# Softness of a metal sphere: two-shell model

**Problem.** For a metal particle at fixed external potential, relate the softness $S=dN/d\mu$ and the Fukui function $f=\partial n/\partial N$ to the Kohn-Sham density of states. Solve a two-shell model of radius $R=$ 1 nm and compare it with a conducting sphere.

**Conventions.** $N$ counts excess electrons, potentials are electron energies, and $k=e^2/(4\pi\varepsilon_0)$. The density of states is continuous at $E_F$, with local part $g(\mathbf r)$ and integral $g$.

## 1. General relations

Let $\chi^\mu$ be the Kohn-Sham response at fixed $\mu$. Since $\delta v_s=f_{Hxc}\,\delta n$,
$$\delta n=g(\mathbf r)\,\delta\mu+\chi^\mu f_{Hxc}\,\delta n .$$
A uniform shift of $v_s$ acts as $-\delta\mu$, so $\int\chi^\mu(\mathbf r,\mathbf r')\,d\mathbf r=-g(\mathbf r')$. Integrating and dividing by $g\,\delta N$ gives
$$\frac1S=\frac1g+\langle f_s|f_{Hxc}|f\rangle,\qquad f_s=\frac{g(\mathbf r)}{g}.$$
Eliminating $\delta\mu$ gives
$$f=f_s+\chi_s f_{Hxc}f,\qquad \chi_s=\chi^\mu+\frac{|g(\mathbf r)\rangle\langle g(\mathbf r')|}{g},$$
where $\chi_s$ is the response at fixed $N$. At fixed $v_s$ the kernel term is absent: $S_s=g$ and $f=f_s$.

## 2. Model

Excess charge sits on uniform concentric shells of radii $R/2$ (shell 1) and $R$ (shell 2). Their orbitals do not mix. Each shell has a flat density of states $\gamma R^3$, with assumed $\gamma=$ 40 eV⁻¹ nm⁻³. Exchange-correlation is omitted, so the kernel is the Coulomb matrix
$$U=\frac kR\begin{pmatrix}2&1\\1&1\end{pmatrix},\qquad g=2\gamma R^3,\qquad f_s=\left(\tfrac12,\tfrac12\right).$$

## 3. Solution

Both shells share one $\mu$. With $f_1+f_2=1$ and $u=k\gamma R^2$,
$$\frac1S=\frac kR\left(\frac{f_1}{u}+1+f_1\right)=\frac kR\left(\frac{f_2}{u}+1\right).$$
Hence
$$f_1=\frac1{2+u},\qquad f_2=\frac{1+u}{2+u},\qquad \frac1S=\frac kR\left[1+\frac{1+u}{u(2+u)}\right].$$
The kernel term of part 1 is
$$\langle f_s|U|f\rangle=\frac kR\left(1+\frac{f_1}{2}\right),$$
and adding $1/g=k/(2uR)$ reproduces $1/S$.

Here $u=$ 57.6:

| | fixed $v_s$ | self-consistent | conductor |
|---|---|---|---|
| $f_1$ | 1/2 | 0.0168 | 0 |
| $f_2$ | 1/2 | 0.983 | 1 |
| $1/S$ (eV) | 0.0125 | 1.465 | 1.440 |

## 4. Ionisation energy and affinity

Set the neutral chemical potential to $-W$, with $W=$ 5.33 eV for Au(111) (compiled value, Patra 2017). The flat densities of states make the energy quadratic, $E(N)=E(0)-WN+N^2/(2S)$, so
$$I=W+\frac1{2S}=\text{6.06}\ \text{eV},\qquad A=W-\frac1{2S}=\text{4.60}\ \text{eV}.$$
Thus $I-A=1/S$. These are model energies, since they rest on $\gamma$.

## 5. Comparison with the general statement

As $R\to\infty$ at fixed $\gamma$, $u\to\infty$. Then $f_1\to0$, $f_2\to1$ and $R/S\to k$: the added charge moves to the surface, and $1/S$ approaches $e^2/C$ with $C=4\pi\varepsilon_0R$.

The Fukui function of each shell, $f_1$ or $f_2$, is plotted against $u=k\gamma R^2$, the only parameter on which it depends in this model. The two shells share the added charge almost equally at small $u$, as in $f_s$, and the outer shell takes nearly all of it at large $u$. The vertical line marks the particle of part 3, with $R=$ 1 nm and $\gamma=$ 40 eV⁻¹ nm⁻³, which lies close to the conductor limit.

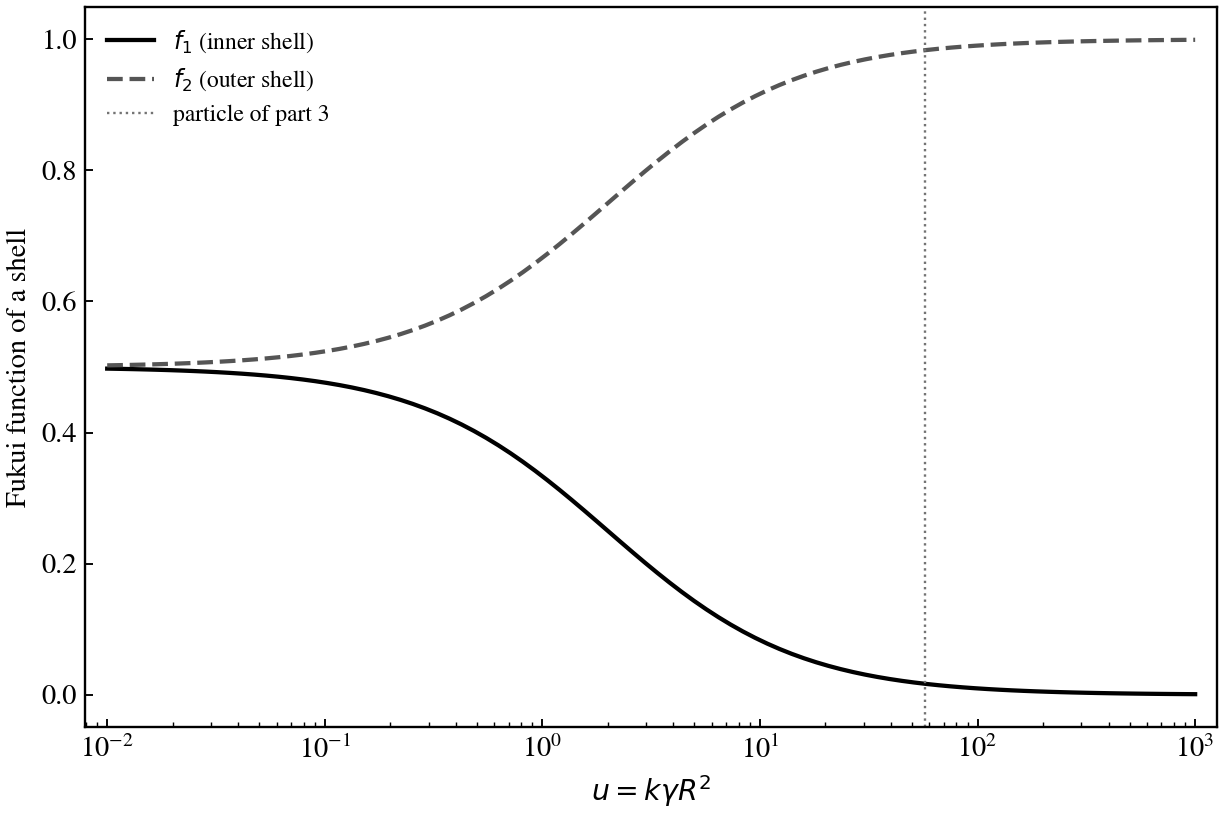

For a continuous sphere, suppose that screening makes the Hartree potential of $f$ constant inside. Poisson's equation then places $f$ on the surface, where spherical symmetry makes it uniform. Its potential inside is $k/R$. As $f_s$ is normalised and lies inside,
$$\langle f_s|f_H|f\rangle=\frac kR=\frac{e^2}{C}.$$
With $g\propto R^3$ and exchange-correlation omitted, $1/g$ falls faster than $k/R$. Therefore $I-A\to e^2/C$, which is $1/R$ in atomic units.